For the electron in a hydrogen atom, the magnetic formulas are short: the $g$ factor is 2, and the magnetizability $\chi$ and the nuclear shielding $\sigma$ follow from the 1s orbital. Keep one electron but raise the nuclear charge to $Z$, and non-relativistic theory only rescales them: $\chi$ falls as $1/Z^2$, $\sigma$ grows as $Z$. The Dirac equation adds corrections governed by $(Z\alpha)^2$, with $\alpha\approx1/137$. Choose the error you can accept on the vertical axis; a formula serves wherever you land in the shaded region.

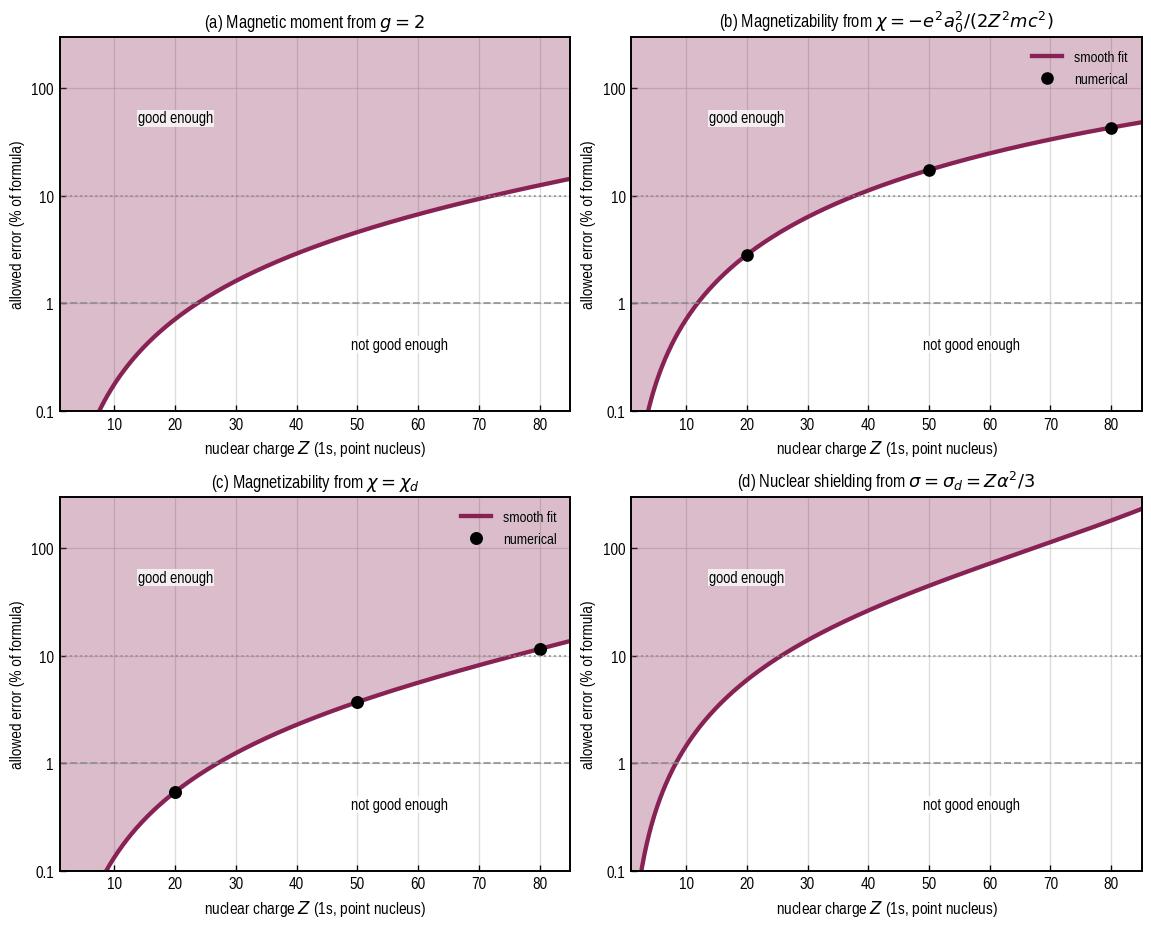

Follow the dashed 1 % line in (d) to the curve. Shielding passes up to about $Z=8$, and the other three formulas are still safe there. So hydrogen's rules carry over to one-electron oxygen at the 1 % level.

How much further does a 10 % tolerance take you? If the error grows as $Z^2$, ten times the error allows $\sqrt{10}\approx3.2$ times the charge, so about $Z=25$ for shielding. The dotted line in (d) confirms it. Try the same step in (c): it predicts a crossing at the right-hand edge, but the curve gets there sooner, because higher powers of $Z\alpha$ have begun to count.

Shielding fails first because it depends on the field at the nucleus, which gives most weight to small distances, where relativity is strongest. Magnetizability weights large distances instead.

It can also be rescued. Panel (c) replaces hydrogen's formula by $\chi_d$, the diamagnetic part calculated from the relativistic 1s state before the field alters it (gauge origin at the nucleus). Compare the dashed-line crossings in (b) and (c): the usable range of $Z$ more than doubles, without calculating how the state responds.

These ranges are for a point nucleus and omit radiative corrections. Those shift $g$ by about 0.1 % even for a free electron, so don't rely on the bottom edge of (a).